Number of resolvable spots of a scanning micromirror

A scanning mirror sweeps a reflected beam through a range of directions, and diffraction gives that beam an angular width. The number of resolvable spots is the ratio of the range to the width, and both follow from one diffraction integral. At each line marked "Predict", write down an answer before reading on.

Premises and conventions

P1. Light is a scalar monochromatic wave of wavelength λ and wavenumber k = 2π/λ in a uniform medium. The time factor is exp(−iωt), so a plane wave travelling along the unit vector s has the spatial factor exp(ik s·ρ) at position ρ.

P2. The mirror is a flat, rigid disc of diameter D = 2a, with D ≫ λ. It turns about a diameter. Its mechanical tilt α ranges from −θ to +θ, and it is treated as stationary while any one spot is formed.

P3. A plane wave lights the whole face uniformly. The reflected field on the face is the incident field times a nonzero constant r, and nothing outside the face reflects.

P4. The reflected field is the Huygens–Fresnel sum of spherical wavelets from the face, with the inclination factor taken as constant across one spot. It is observed at a distance L with L ≫ D and πD²/(4λL) ≪ 1, or in the focal plane of the lens specified in Step 6.

P5. Spots are formed one after another, so their intensities add without interference. Each spot is normalised to its own peak intensity.

P6. The tilt amplitude θ and the angle of incidence γ on the untilted mirror are both small compared with one radian. Steps 4 to 6 use this premise, and Step 7 removes it.

Angles in formulas are in radians. Put the origin at the centre of the mirror, the y axis along the tilt axis and the z axis along the normal of the untilted mirror. The beam arrives and is scanned in the x–z plane. The tilt α and the direction of observation β are measured from +z towards +x. The unit vectors we need are

normal to the face: n = (sin α, 0, cos α)
in the face, across the tilt axis: t = (cos α, 0, −sin α)
along the tilt axis: e = (0, 1, 0)
direction of incident travel: s₀ = (sin γ, 0, −cos γ)
direction of observation: s = (sin β, 0, cos β).

Since −s₀·n = cos(γ + α), the angle of incidence on the tilted mirror is γ + α. Source and observer are in front of the face, so γ + α and β − α lie between −π/2 and π/2.

Step 1. The phase across the face

A point of the face has the position ρ = ξt + ηe, with ξ² + η² ≤ a².

Predict: for an observer in the scan plane, does the phase of the wavelet from this point depend on ξ, on η, or on both?

By P1 and P3 the wavelet starts with an amplitude proportional to r exp(ik s₀·ρ). It then travels to the observation point Ls, over the distance

|Ls − ρ| = L − s·ρ + [|ρ|² − (s·ρ)²]/(2L) + …

The third term contributes a phase of at most ka²/(2L) = πD²/(4λL), which we drop by P4. The first term gives a factor exp(ikL) common to all wavelets, and for L ≫ D they also share the amplitude factor 1/L. What varies from point to point is therefore exp[−ik(s − s₀)·ρ].

Neither s nor s₀ has a y component, so η drops out. The addition formulas give s·t = sin(β − α) and s₀·t = sin(γ + α). The phase factor thus depends on ξ alone and equals exp(−iqξ), where

q = k[sin(β − α) − sin(γ + α)].   (1)

Step 2. The range of the sweep

Predict: when the mirror moves from −θ to +θ, does the beam turn through θ, 2θ or 4θ?

A sum of wavelets of fixed moduli is largest when they all have the same phase, which here requires q = 0. The sine is one-to-one between −π/2 and π/2, so equation (1) then gives β − α = γ + α. The centre of the spot lies in the direction

β₀ = γ + 2α.   (2)

This is the law of reflection. The beam turns through twice the mechanical angle, because tilting changes both the direction of the normal and the angle of incidence measured from it. The ends of the scan are at γ − 2θ and γ + 2θ, so the full optical sweep is

Θ = 4θ.   (3)

One factor of 2 comes from reflection and the other from tilting to both sides.

Step 3. The shape of one spot

Define u = ξ/a and v = qa, so that the phase factor becomes exp(−ivu). Let A(v) be the sum of the wavelets divided by its value at v = 0. The constant r cancels in this ratio.

For comparison, take a square mirror of side D with two edges parallel to the tilt axis. Every strip between u and u + du has the same area, so A is half the integral of exp(−ivu) from −1 to 1. This equals (sin v)/v, whose first positive zero is v = π.

Predict: does the first zero for the disc lie below or above π?

On the disc, the strip at u is a chord of length 2a√(1 − u²) and width a du. Dividing by the total area πa² gives the weight (2/π)√(1 − u²) du. This weight is even in u, so the sine part of exp(−ivu) integrates to zero and

A(v) = (2/π) ∫ √(1 − u²) cos(vu) du, with u from −1 to 1.   (4)

Expand the cosine as the sum of (−1)ᵐ(vu)²ᵐ/(2m)! over m = 0, 1, 2, … The series converges uniformly on the interval, so it may be integrated term by term. The substitution w = u² turns each integral into Euler's beta integral:

∫ u²ᵐ √(1 − u²) du = Γ(m + 1/2) Γ(3/2)/Γ(m + 2) = π (2m)!/[2²ᵐ⁺¹ m! (m + 1)!].

The last equality uses Γ(m + 1/2) = (2m)! √π/(4ᵐ m!), Γ(3/2) = √π/2 and Γ(m + 2) = (m + 1)!. On insertion into equation (4), the factors (2m)! and π cancel and leave

A(v) = Σ (−1)ᵐ (v/2)²ᵐ/[m! (m + 1)!].

The Bessel function J₁(v) is defined by the same series with one more factor of v/2. Hence A(v) = 2J₁(v)/v, and the normalised intensity is the Airy pattern

I(v) = [2J₁(v)/v]².   (5)

Solving J₁(v) = 0 numerically gives the first positive zero v₁ = 3.8317. We write

κ = v₁/π = 1.2197,

or 1.22 to three figures. The zero lies above π. The disc gives less weight than the square to the strips at large |u|, whose phases change fastest with v, and it needs a larger v for the wavelets to cancel.

Step 4. The smallest resolved separation

The Rayleigh criterion is a definition: two equal spots are just resolved when the centre of one falls on the first zero of the other.

Predict: at small angles, does the separation required by this criterion depend on the tilt α?

By P6 we replace the sines in equation (1) by their arguments near the spot. With ka = πD/λ and equation (2),

v = (πD/λ)(β − γ − 2α) = (πD/λ)(β − β₀).

The tilt enters through β₀ and nowhere else, so in this approximation it shifts the pattern without changing its width. Setting v = v₁ gives the Rayleigh separation

δ = κλ/D.   (6)

This is the angle from the centre of a spot to its first zero, half the angle between the zeros on its two sides.

Predict: is the summed intensity of two spots at this separation zero midway between them?

At either centre, P5 gives the sum I(0) + I(v₁) = 1. Midway it gives 2I(v₁/2) = 0.735. The criterion therefore corresponds to a partial dip between the two centres, with the intensity remaining above zero.

The two spots merge into a double peak, which falls to 0.735 of its height midway between the centres. The curves are the Airy patterns of equation (5) for two equal spots a distance δ apart, together with their sum, plotted against the angle from the first centre in units of δ. Each spot peaks where the other has its first zero.

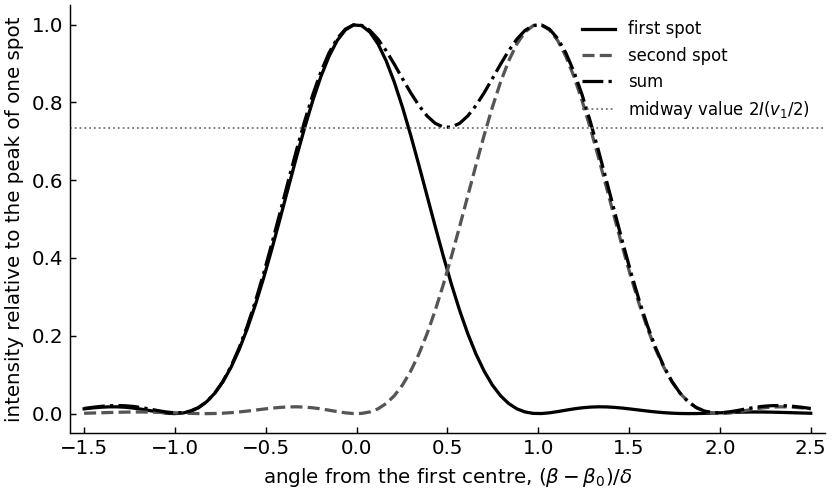

Step 5. The count

Define N as the number of Rayleigh separations contained in the sweep.

Predict: combine equations (3) and (6). Which product of mirror parameters appears?

Because δ is the same throughout the scan, N = Θ/δ, which gives

N = 4θD/(κλ) = 4θD/(1.22 λ).   (7)

The mirror enters through the product θD, where θ is the mechanical amplitude to one side.

Strictly, N counts intervals. A row of M spot centres with neighbours at least δ apart spans at least (M − 1)δ, and it fits into the sweep if (M − 1)δ ≤ 4θ. The largest such M is ⌊N⌋ + 1, where ⌊N⌋ is the integer part of N. This differs from N by at most one, and in that sense N is the number of resolvable spots.

Predict: what happens to N if D is halved and θ is doubled?

The sweep and the Rayleigh separation both double, so N is unchanged. The rim point farthest from the axis moves out of the rest plane by h = a sin θ, which is Dθ/2 at small angles. Equation (7) can thus be written

N = 8h/(κλ).   (8)

At a given wavelength, the travel of the rim fixes the count.

Step 6. A lens after the mirror

Place an ideal thin lens of focal length f > 0 on the central direction β = γ, and let ψ = β − γ be the angle from its axis. We take the lens to pass the whole reflected beam, treat propagation paraxially, and observe in the back focal plane.

Predict: a shorter focal length makes smaller spots. Does it make more of them?

Let x′ be the coordinate across the lens in the scan plane and X the corresponding coordinate in the focal plane. The lens adds the phase −kx′²/(2f). Fresnel propagation over the distance f adds the phase k(X − x′)²/(2f). Their sum is

k[(X − x′)² − x′²]/(2f) = kX²/(2f) − kx′X/f,

and the same algebra holds for the other transverse coordinate. The first term on the right is independent of x′, so it leaves the Fresnel integral as a phase factor and does not affect the intensity. The second term makes that integral the Fourier transform of the arriving field at the transverse wavenumber kX/f. It selects the plane-wave component travelling at the angle ψ = X/f.

Free propagation from mirror to lens changes the phase of each such component and preserves its modulus. The focal plane therefore shows the angular pattern of equation (5), on the scale

X = fψ.

The scan line has the length 4θf, and the Rayleigh separation becomes fδ = κλf/D. Their ratio is

4θf/(κλf/D) = 4θD/(κλ) = N.

The focal length cancels. Equation (7) thus holds under P1 to P6, in the far field or in the focal plane of such a lens, whatever its focal length.

Step 7. The effect of finite angles

Now remove P6 and return to the far field.

Predict: does oblique incidence raise or lower the count?

Put β = β₀ + ε in equation (1), where ε is the angle from the centre of the spot. Then

q/k = sin(γ + α + ε) − sin(γ + α) = ε cos(γ + α) − (ε²/2) sin(γ + α) + …

Provided that |ε| ≪ 1 and |ε tan(γ + α)| ≪ 1 across the spot, we keep the first term. The condition qa = v₁ then gives the local separation

δ(α) = κλ/[D cos(γ + α)].

This is equation (6) with D replaced by the width of the mirror projected across the beam. A change of tilt dα moves the beam by 2 dα, which is 2 dα/δ(α) local separations. Integrating from −θ to +θ defines the finite-angle count

N′ = [2D/(κλ)] [sin(γ + θ) − sin(γ − θ)] = 4D cos γ sin θ/(κλ).   (9)

Dividing by equation (7) and expanding to second order in the angles gives

N′/N = cos γ (sin θ)/θ ≈ 1 − γ²/2 − θ²/6.   (10)

Both oblique incidence and finite tilt bring the count below equation (7), and the leading corrections are of second order.

Numerical illustration

Consider a gold-coated scanning mirror for automotive ranging, with D = 3 mm and λ = 1550 nm. We model it as a flat, uniformly lit disc and represent the coating by the constant r of P3. Since r cancelled in Step 3, no property of gold enters. Assume a mechanical amplitude of 5°, so that θ = 0.0873 rad, and an angle of incidence γ of 10°. The results are those of this model.

Predict: estimate the sweep and the Rayleigh separation, and from them the order of magnitude of N.

Equation (3) gives a sweep of 20°, or 0.349 rad. Equation (6) gives δ = 6.30 × 10⁻⁴ rad, or 0.0361°. By equation (7),

N = 553.9,

so the small-angle scan has room for 554 resolved spot centres. The rim travel in equation (8) is h = 131 μm to each side.

At an assumed target distance of L = 100 m, the phase dropped in Step 1 is at most 0.0456 rad, so the far-field condition of P4 is met. Just-resolved spots there are Lδ = 63.0 mm apart.

An ideal paraxial lens with an assumed focal length of 50 mm gives a scan line of 17.5 mm and a Rayleigh separation of 31.5 μm. With an assumed focal length of 100 mm these become 34.9 mm and 63.0 μm. The ratio is N in both cases.

Keeping the finite angles, equation (9) gives N′ = 544.8. This is 1.64% below N, compared with 1.65% from the second-order form of equation (10). The model mirror thus resolves about 554 spots by the small-angle formula, and about 545 when its projected width is followed through the scan.